# Contact area of two misaligned circular pads: limits and scaling

Two flat circular copper pads of equal radius $a$ face each other across a bonding plane. Their centres are displaced by a lateral distance $d\ge 0$. The pads are taken to touch wherever their outlines overlap, so the contact area $A$ is the area common to two discs. This premise makes the problem purely geometric: no material property of copper enters.

The worked case has a pad diameter $D=2a$ of 1000 nm and an offset of 100 nm. If the misalignment is given by components along two perpendicular axes, then $d=\sqrt{d_x^2+d_y^2}$.

## 1. What dimensional analysis fixes

The area depends on two lengths, $a$ and $d$. It must therefore have the form $a^2$ times a function of $d/a$. Two dimensionless quantities are convenient:

$$
u=\frac{d}{2a}=\frac{d}{D},\qquad f(u)=\frac{A}{\pi a^2}.
$$

Here $u$ is the offset in units of the pad diameter, and $f$ is the contact fraction. Full alignment is $u=0$, and the pads separate at $u=1$.

Two scaling rules follow at once:

- If pad size and offset shrink by the same factor, $f$ stays the same and $A$ shrinks by the square of that factor.
- If the pad shrinks while the offset stays fixed, $u$ grows as $1/D$ and the pair moves towards separation.

## 2. The overlap function

Put the pad centres at $x=0$ and $x=d$. The common region is symmetric about the line $x=d/2$. To the right of that line, the circle centred at $x=0$ sets the boundary, because its centre is the farther one. The half-height there is $\sqrt{a^2-x^2}$. Two equal halves, each with an upper and a lower part, give

$$
A=4\int_{d/2}^{a}\sqrt{a^2-x^2}\,dx
=2a^2\arccos\frac{d}{2a}-\frac d2\sqrt{4a^2-d^2},
\qquad 0\le d\le 2a .
$$

For $d\ge 2a$ the area is zero. In dimensionless form, with $x=at$,

$$
f(u)=\frac4\pi\int_u^1\sqrt{1-t^2}\,dt
=\frac2\pi\left[\arccos u-u\sqrt{1-u^2}\right].
$$

The derivatives of $A$ have direct geometric meanings:

$$
\frac{\partial A}{\partial d}=-\sqrt{4a^2-d^2},\qquad
\frac{\partial A}{\partial a}=4a\arccos\frac{d}{2a}.
$$

The first is minus the length $h=\sqrt{4a^2-d^2}$ of the chord joining the two points where the outlines cross. The second is the perimeter of the overlap region. Because $A$ scales as length squared, Euler's theorem for homogeneous functions requires

$$
\frac a2\,\frac{\partial A}{\partial a}+\frac d2\,\frac{\partial A}{\partial d}=A .
$$

Inserting the two derivatives reproduces the area formula, which checks the geometry against the dimensional analysis.

## 3. Small offset at fixed pad size

For $u\ll1$, write the integral as its full value minus the missing piece:

$$
f=1-\frac4\pi\int_0^u\sqrt{1-t^2}\,dt .
$$

Expanding the root as $1-t^2/2-t^4/8-\dots$ and integrating term by term gives

$$
f=1-\frac4\pi\left(u-\frac{u^3}{6}-\frac{u^5}{5\cdot 8}-\dots\right)
=1-\frac{2d}{\pi a}+\frac{d^3}{12\pi a^3}+\dots
$$

The leading loss is linear in the offset. In area units it is $2ad$, the pad diameter times the displacement. There is no quadratic term, and the cubic term is smaller than the linear one by the factor $u^2/6$.

Since $\sqrt{1-t^2}\le1$, the linear law is a lower bound over the whole interval:

$$
f(u)\ge 1-\frac{4u}{\pi}.
$$

An alignment budget based on it therefore never overstates the contact area in this model. The bound reaches zero at $u=\pi/4$, where the pads still overlap.

The loss depends on the length of the offset vector, so the losses from its two components do not add. To leading order the combined loss is $2\sqrt{d_x^2+d_y^2}/(\pi a)$.

## 4. Offset close to the pad diameter

Near separation the natural small length is the width of the overlap region, $w=2a-d$. Define $\varepsilon=1-u=w/(2a)$ and substitute $t=1-v$:

$$
f=\frac4\pi\int_0^\varepsilon\sqrt{2v-v^2}\,dv
=\frac4\pi\int_0^\varepsilon\sqrt{2v}\left(1-\frac v4-\dots\right)dv .
$$

The two integrals are $\tfrac{2\sqrt2}{3}\varepsilon^{3/2}$ and $\tfrac{\sqrt2}{10}\varepsilon^{5/2}$, so

$$
f=\frac{8\sqrt2}{3\pi}\,\varepsilon^{3/2}\left(1-\frac{3\varepsilon}{20}-\dots\right),
\qquad
A=\frac43\sqrt a\,w^{3/2}\left(1-\frac{3}{20}\,\frac{w}{2a}-\dots\right).
$$

The exponent $3/2$ has a simple origin. The overlap has width $w$ and height $h\approx2\sqrt{aw}$, and the product of the two scales as $w^{3/2}$.

Because $\sqrt{2v-v^2}\le\sqrt{2v}$, the leading edge law is an upper bound. The contact fraction is thus enclosed from both sides:

$$
1-\frac{4u}{\pi}\;\le\; f(u)\;\le\;\frac{8\sqrt2}{3\pi}(1-u)^{3/2}.
$$

## 5. Changing the pad size at fixed offset

**Large pads, $a\gg d$.** Multiplying the small-offset series by $\pi a^2$ gives

$$
A=\pi a^2-2ad+\frac{d^3}{12a}+\dots
$$

The lost area grows in proportion to $a$, while the lost fraction falls as $1/a$.

**Pads barely larger than half the offset.** Let $b=a-d/2$ with $b\ll d$. Then $w=2b$ and $a=d/2+b$. Inserting both into the edge expansion, the factor $\sqrt a$ contributes $1+b/d$ and the bracket contributes $1-3b/(10d)$. The result is

$$
A=\frac83\sqrt d\,b^{3/2}\left(1+\frac{7b}{10d}+\dots\right).
$$

**The local exponent.** A logarithmic derivative describes both regimes together. From Euler's relation,

$$
n\equiv\frac{\partial\ln A}{\partial\ln a}=2+\frac{d\,h}{A}.
$$

For large pads $n\to2+2d/(\pi a)$. Near separation $n\to3a/w$, which diverges. A small percentage change of pad radius at fixed offset changes the contact area by $n$ times that percentage.

## 6. Where the crossovers lie

The linear law lies below $f$ for $0<u\le1$, and the edge law lies above $f$ for $0\le u<1$. Their curves therefore do not meet anywhere from full alignment to separation, and an intersection cannot define the crossover. It is defined here as the offset at which their absolute errors are equal. The error of the linear law rises steadily from zero as $u$ increases. The error of the edge law falls steadily to zero at $u=1$. There is therefore one such point.

| Crossover | $u=d/D$ |
|---|---:|
| Half of the full area remains | 0.404 |
| Linear and edge laws have equal errors | 0.517 |
| The same, with the first correction in each law | 0.521 |

At the equal-error point the leading laws miss $f$ by 0.031. With the first correction included, the error at the corresponding point is 0.0014.

The corrected laws are also bounds, since $\sqrt{1-t^2}\le1-t^2/2$ and $\sqrt{1-v/2}\le1-v/4$. Their errors are again monotonic. Using the corrected small-offset law below the crossover and the corrected edge law above it therefore keeps the absolute error at or below 0.0014 for every offset from zero to separation.

A chosen error limit gives a second kind of crossover. For an absolute error of 0.01 in $f$, the linear law serves up to $u=$ 0.359, and the leading edge law serves from $u=$ 0.689 upwards. Between these values, a correction term or the full formula is needed.

The contact fraction $f$ is plotted against $u=d/D$ for the full formula, the linear law and the leading edge law, with vertical lines at the two limits for an absolute error of 0.01. The full curve stays between the two laws, following the linear law at small offset and the edge law near separation.

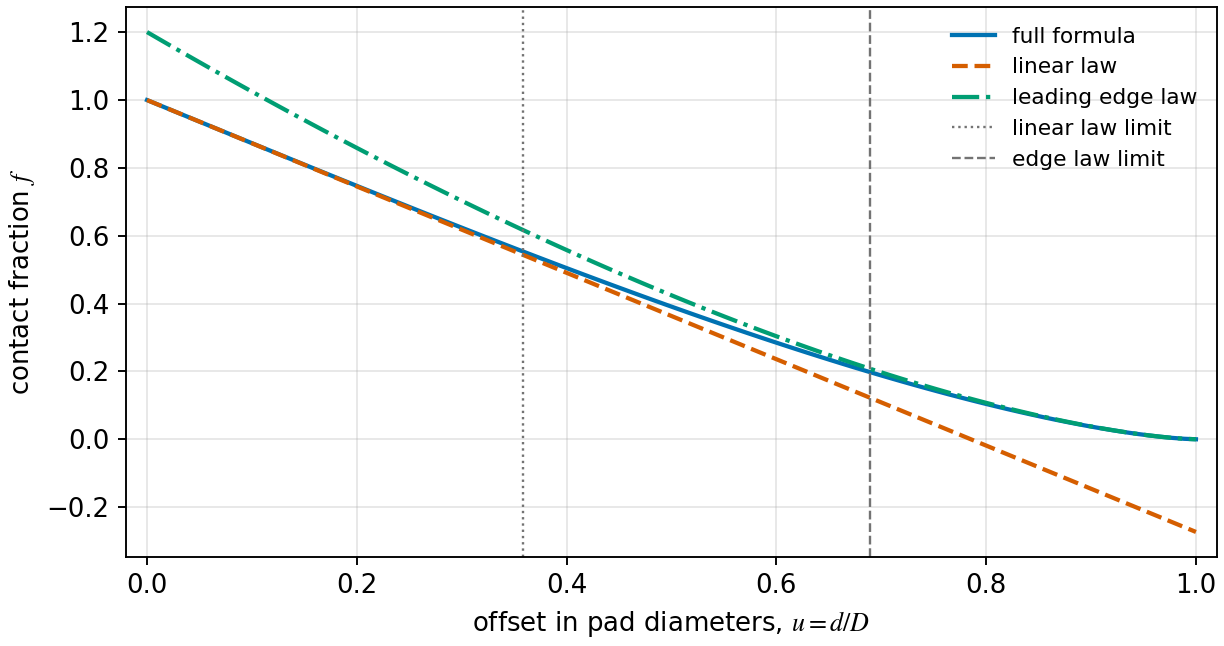

## 7. Numbers for the pad pair

For the 1000 nm pads with 100 nm offset, $u=$ 0.10. This lies in the small-offset regime defined by the error limit above.

| Quantity | Value |
|---|---:|
| Aligned area $\pi a^2$ | 7.85 × 10⁵ nm² |
| Contact area $A$ | 6.86 × 10⁵ nm² |
| Contact fraction $f$, full formula | 0.8729 |
| Contact fraction, linear law | 0.8727 |
| Lost area | 12.7 % |
| Chord length $h$ | 995 nm |
| Local exponent $n$ | 2.15 |

The chord length is also the local sensitivity: each further nanometre of offset removes about 995 nm² of contact. If the stated offset occurred along both axes at once, $d$ would be 141 nm and the contact fraction would be 0.8205.

Now hold the offset at 100 nm and change the pad diameter:

| $D$ (nm) | $u$ | $f$, full formula | Linear law | Leading edge law |
|---:|---:|---:|---:|---:|
| 2000 | 0.050 | 0.9364 | 0.9363 | 1.1115 |
| 1000 | 0.100 | 0.8729 | 0.8727 | 1.0249 |
| 500 | 0.200 | 0.7471 | 0.7454 | 0.8590 |
| 200 | 0.500 | 0.3910 | 0.3634 | 0.4244 |
| 120 | 0.833 | 0.0796 | -0.0610 | 0.0817 |

In the last row the linear law is negative, because $u$ has passed $\pi/4$. The edge law has taken over as the closer estimate.

## 8. Turning the result into an alignment budget

Suppose the contact fraction must be at least $f_{\min}$. Define $q=\pi(1-f_{\min})/4$. Inverting the small-offset series gives the permitted offset

$$
d_{\max}=2a\left(q+\frac{q^3}{6}+\dots\right).
$$

The first term alone, $d=\pi a(1-f_{\min})/2$, is a safe choice because the linear law is a lower bound on $f$.

For $f_{\min}=$ 0.9, the full formula permits 78.6 nm on the 1000 nm pad. The 100 nm offset exceeds this budget. To meet the same requirement without better alignment, the pad diameter must be at least 1270 nm. Both limits express one condition on $d/D$, so the permitted offset scales in direct proportion to the pad diameter.

The area also sets the interface resistance if the resistance per unit contact area is uniform and the current density across the contact is uniform. Then $R\propto1/A$, and relative to the aligned resistance $R_0$,

$$
\frac{R}{R_0}=\frac1f=1+\frac{2d}{\pi a}+\frac{4d^2}{\pi^2a^2}+\dots
$$

For the worked pair this ratio is 1.146. Under these premises, the resistance increase has a quadratic term although the area loss has none: it comes from taking the reciprocal.